# Source depletion with axial back-diffusion at low pressure

**Premises for all problems.** A dilute source gas flows with a carrier through a tube whose reactive zone runs from $x=0$ to $x=L$. The state is steady, and temperature and pressure are uniform. The source is so dilute that its uptake leaves the mean axial velocity $u>0$ constant. Its number density $c(x)$ is uniform over each cross-section, including the gaps between wafers. Axial diffusion follows Fick's law with coefficient $D_g$. Surfaces take up the source by a first-order step, and there is no gas-phase reaction. The feed density $c_\text{feed}$ refers to the temperature and pressure of the tube.

## Problem 1. From surface uptake to a rate per unit time (5 points)

A molecule of mass $m$ that strikes a surface is taken up with probability $\gamma\ll1$, so the gas at the surface keeps a Maxwell distribution. The tube has inner radius $R_t$. Coaxial wafers of radius $R_w$ stand at pitch $g$, and gas flows through the annulus around them. Both wafer faces and the tube wall take up the source with the same $\gamma$; wafer edges and boat are left out of the model. Find the rate constant $k$ per unit time, referred to the annular volume.

**Solution.** The flux of molecules striking unit area is

$$c\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/(2k_BT)}\,dv=c\sqrt{\frac{k_BT}{2\pi m}} .$$

The fraction $\gamma$ of it is taken up, so the uptake per area is $k_s c$ with

$$k_s=\gamma\sqrt{\frac{k_BT}{2\pi m}} .$$

The constant $k_s$ is a velocity. The reactive area per tube length, averaged over one pitch, and the flow cross-section are

$$s=2\pi R_t+\frac{2\pi R_w^2}{g},\qquad A=\pi(R_t^2-R_w^2).$$

A slice of length $dx$ loses $k_s c\,s\,dx$ molecules per time. Setting this equal to $k\,c\,A\,dx$ gives

$$k=\frac{k_s s}{A},$$

which has the unit of inverse time.

## Problem 2. Balance and boundary conditions (5 points)

Axial diffusion takes place in the annulus. Upstream of $x=0$ and downstream of $x=L$ there is neither uptake nor axial diffusion. Set up the equation for $\theta=c/c_\text{feed}$ in terms of $\xi=x/L$, with its two boundary conditions.

**Solution.** The axial flux is $J=uc-D_g\,dc/dx$. The steady balance of a slice, $dJ/dx=-kc$, gives

$$D_g\frac{d^2c}{dx^2}-u\frac{dc}{dx}-kc=0 .$$

Multiplication by $L/(u\,c_\text{feed})$ yields

$$\frac{1}{Pe}\,\theta''-\theta'-Da\,\theta=0,\qquad Pe=\frac{uL}{D_g},\quad Da=\frac{kL}{u},$$

where primes denote derivatives with respect to $\xi$.

At the inlet the flux is continuous. The feed brings $u\,c_\text{feed}$, hence

$$\theta(0)-\frac{\theta'(0)}{Pe}=1 .$$

At the outlet both flux and density are continuous. The flux condition reads $uc(L)-D_g c'(L)=u\,c_\text{out}$, and $c(L)=c_\text{out}$, hence

$$\theta'(1)=0 .$$

These are the Danckwerts conditions. Density may jump at the inlet, where back-diffusion inside the zone meets a purely convective feed.

## Problem 3. The density profile (6 points)

Express $\theta(\xi)$ through its outlet value $\theta(1)$, for $Pe>0$ and $Da>0$.

**Solution.** Count distance from the outlet, $\eta=1-\xi$. Since $d/d\xi=-d/d\eta$,

$$\frac{1}{Pe}\frac{d^2\theta}{d\eta^2}+\frac{d\theta}{d\eta}-Da\,\theta=0 .$$

The trial function $e^{r\eta}$ requires $r^2+Pe\,r-Pe\,Da=0$, so

$$r=\frac{Pe}{2}(-1\pm a),\qquad a=\sqrt{1+\frac{4Da}{Pe}} .$$

The combination with value $\theta(1)$ and zero slope at $\eta=0$ is

$$\theta=\theta(1)\,e^{-Pe\,\eta/2}\left[\cosh\frac{aPe\,\eta}{2}+\frac1a\sinh\frac{aPe\,\eta}{2}\right].$$

At $\eta=0$ the exponential contributes the slope $-Pe/2$ and the sinh term contributes $+Pe/2$, which cancel. Differentiation at general $\eta$ cancels the cosh terms and leaves

$$\frac{d\theta}{d\eta}=\theta(1)\,e^{-Pe\,\eta/2}\;\frac{Pe\,(a^2-1)}{2a}\,\sinh\frac{aPe\,\eta}{2} .$$

This is positive for $\eta>0$, so the density falls from inlet to outlet.

## Problem 4. The outlet ratio (6 points)

Find $c_\text{out}/c_\text{feed}$ and the ratio $\rho=\theta(1)/\theta(0)$ of the uptake fluxes at the two ends of the zone.

**Solution.** In terms of $\eta$ the inlet condition is $\theta+Pe^{-1}\,d\theta/d\eta=1$ at $\eta=1$. With $b=aPe/2$, the profile gives

$$1=\theta(1)\,e^{-Pe/2}\left[\cosh b+\left(\frac1a+\frac{a^2-1}{2a}\right)\sinh b\right].$$

The bracketed coefficient of $\sinh b$ equals $(1+a^2)/(2a)$. Therefore

$$\theta(1)=\frac{e^{Pe/2}}{\cosh b+\dfrac{1+a^2}{2a}\sinh b} .$$

Multiply numerator and denominator by $4a$ and write the hyperbolic functions as exponentials. The coefficient of $e^{b}$ becomes $2a+1+a^2=(1+a)^2$, and that of $e^{-b}$ becomes $2a-1-a^2=-(1-a)^2$. The result is

$$\boxed{\frac{c_\text{out}}{c_\text{feed}}=\frac{4a\,e^{Pe/2}}{(1+a)^2e^{aPe/2}-(1-a)^2e^{-aPe/2}}}$$

The uptake flux is $k_s c$, so the profile at $\eta=1$ gives

$$\rho=\frac{\theta(1)}{\theta(0)}=\frac{e^{Pe/2}}{\cosh b+\dfrac1a\sinh b} .$$

**Check by total balance.** Integrating the equation of Problem 2 over the zone and inserting both boundary conditions gives

$$1-\theta(1)=Da\int_0^1\theta\,d\xi .$$

What the feed loses equals what the surfaces take up.

## Problem 5. The two limits (6 points)

Hold $Da$ fixed. Find the outlet ratio for $Pe\to0$, and for large $Pe$ up to first order in $1/Pe$. Find also both limits of $\rho$.

**Solution.** *Strong back-diffusion.* Here $b=\tfrac12\sqrt{Pe^2+4Da\,Pe}\to0$, so $\cosh b\to1$ and $\sinh b/b\to1$. Since $b=aPe/2$,

$$\frac{1+a^2}{2a}\sinh b=\frac{(1+a^2)Pe}{4}\,\frac{\sinh b}{b}=\left(\frac{Pe}{2}+Da\right)\frac{\sinh b}{b}\to Da .$$

Hence

$$\frac{c_\text{out}}{c_\text{feed}}\to\frac{1}{1+Da},$$

the result of a stirred vessel. In $\rho$ the term $\sinh b/a=(Pe/2)\sinh b/b$ vanishes, so $\rho\to1$: both ends take up equally.

*Weak back-diffusion.* Divide the numerator and denominator of the boxed result by $(1+a)^2e^{aPe/2}$:

$$\frac{c_\text{out}}{c_\text{feed}}=\frac{4a}{(1+a)^2}\;\frac{e^{-(a-1)Pe/2}}{1-\left(\dfrac{a-1}{a+1}\right)^2e^{-aPe}} .$$

The square root expands as $a=1+2Da/Pe-2Da^2/Pe^2+\dots$, which turns the exponent into

$$-\frac{(a-1)Pe}{2}=-Da+\frac{Da^2}{Pe}+O(Pe^{-2}) .$$

The prefactor is $1-\left(\frac{a-1}{a+1}\right)^2=1+O(Pe^{-2})$, and the second term of the denominator is exponentially small. Thus

$$\frac{c_\text{out}}{c_\text{feed}}=e^{-Da}\left[1+\frac{Da^2}{Pe}+O(Pe^{-2})\right].$$

The limit is plug flow, $e^{-Da}$, and the first correction raises the outlet density. As $a\to1$, the two denominators in Problem 4 approach each other in ratio, so $\theta(0)\to1$ and $\rho\to e^{-Da}$.

## Problem 6. What pressure changes (4 points)

At fixed temperature let $D_g=B/p$ with constant $B$, as for a dilute gas mixture of fixed carrier, and let $\gamma$ be independent of pressure. How do $Pe$ and $Da$ depend on $p$ (a) at fixed velocity, (b) at fixed total molar flow $\dot N$?

**Solution.** By Problem 1, $k$ does not depend on $p$.

(a) At fixed $u$, $Pe=uLp/B$ is proportional to $p$, and $Da=kL/u$ stays constant.

(b) The ideal-gas law gives $u=\dot N RT/(pA)$. Then

$$Pe=\frac{\dot N RT\,L}{AB},\qquad Da=\frac{kLA\,p}{\dot N RT} .$$

Now $Pe$ stays constant, because velocity and diffusion coefficient grow alike when pressure falls. The number $Da$ is proportional to $p$, because the gas spends less time in the zone.

## Problem 7. Diborane in a batch furnace (8 points)

A model batch furnace carries dilute B₂H₆ (mass 27.67 amu) at 0.5 mbar, that is 50 Pa, and 800 K. Its data are $L$ = 1 m, $R_t$ = 120 mm, $R_w$ = 100 mm, $g$ = 10 mm and $u$ = 1 m/s in the annulus. The uptake probability is assumed to be $\gamma$ = 10⁻⁵, and the diffusion constant is assumed to be $B$ = 20 Pa m²/s at this temperature.

(a) Find the outlet ratio and $\rho$, and compare them with plug flow.

(b) The pressure is halved, first at fixed molar flow, then at fixed velocity. Which change evens out the uptake along the boat more?

**Solution.** (a) Problem 1 gives $k_s$ = 1.96 mm/s, $s$ = 7.04 m and $A$ = 138 cm², hence $k$ = 0.996 s⁻¹. The diffusion coefficient is $D_g=B/p$ = 0.400 m²/s. The dimensionless numbers are

- $Pe$ = 2.50
- $Da$ = 0.996
- $a$ = 1.61

The boxed result gives $c_\text{out}/c_\text{feed}$ = 0.441, so the surfaces take up 55.9 % of the feed. This lies between the plug-flow value $e^{-Da}$ = 0.369 and the stirred value $1/(1+Da)$ = 0.501.

Just inside the inlet the density is 0.770 of the feed density. The end-to-end uptake ratio is $\rho$ = 0.573, against 0.369 in plug flow. In this model, back-diffusion lowers total uptake and makes it more even along the boat.

(b) The molar flow in part (a) is $\dot N=puA/(RT)$ = 1.04 × 10⁻⁴ mol/s. Problem 6 supplies the new numbers:

| Case | $Pe$ | $Da$ | $c_\text{out}/c_\text{feed}$ | $\rho$ |
|---|---|---|---|---|
| Initial state | 2.50 | 0.996 | 0.441 | 0.573 |
| Half pressure, fixed $\dot N$ | 2.50 | 0.498 | 0.640 | 0.745 |
| Half pressure, fixed $u$ | 1.25 | 0.996 | 0.463 | 0.681 |

Both changes bring $\rho$ closer to 1, and the change at fixed molar flow does so more. It works through a smaller $Da$ at the same $Pe$, whereas the change at fixed velocity works through a smaller $Pe$ at the same $Da$. In both cases a larger fraction of the feed leaves unused. These figures belong to the model furnace with its assumed $\gamma$ and $B$.

The two curves cross at the initial pressure of 50 Pa, and at every lower pressure shown the one for fixed molar flow lies closer to 1. They give $\rho$ against pressure for the model furnace at 800 K, one with $\dot N$ held at 1.04 × 10⁻⁴ mol/s and the other with $u$ held at 1 m/s; the geometry, $\gamma$ and $B$ are those of part (a).

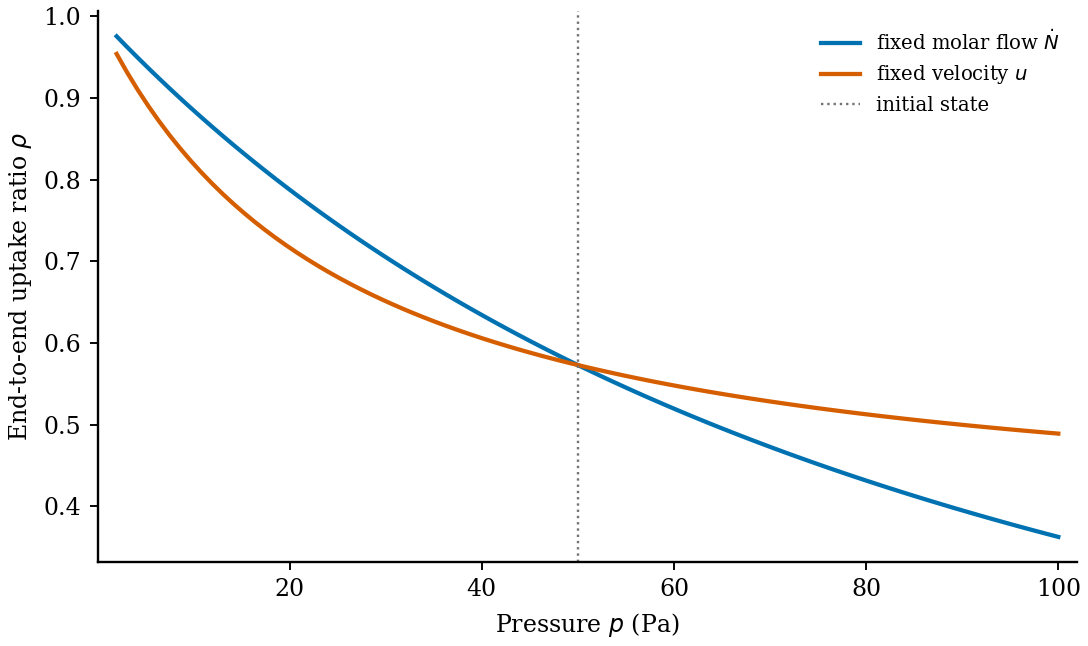

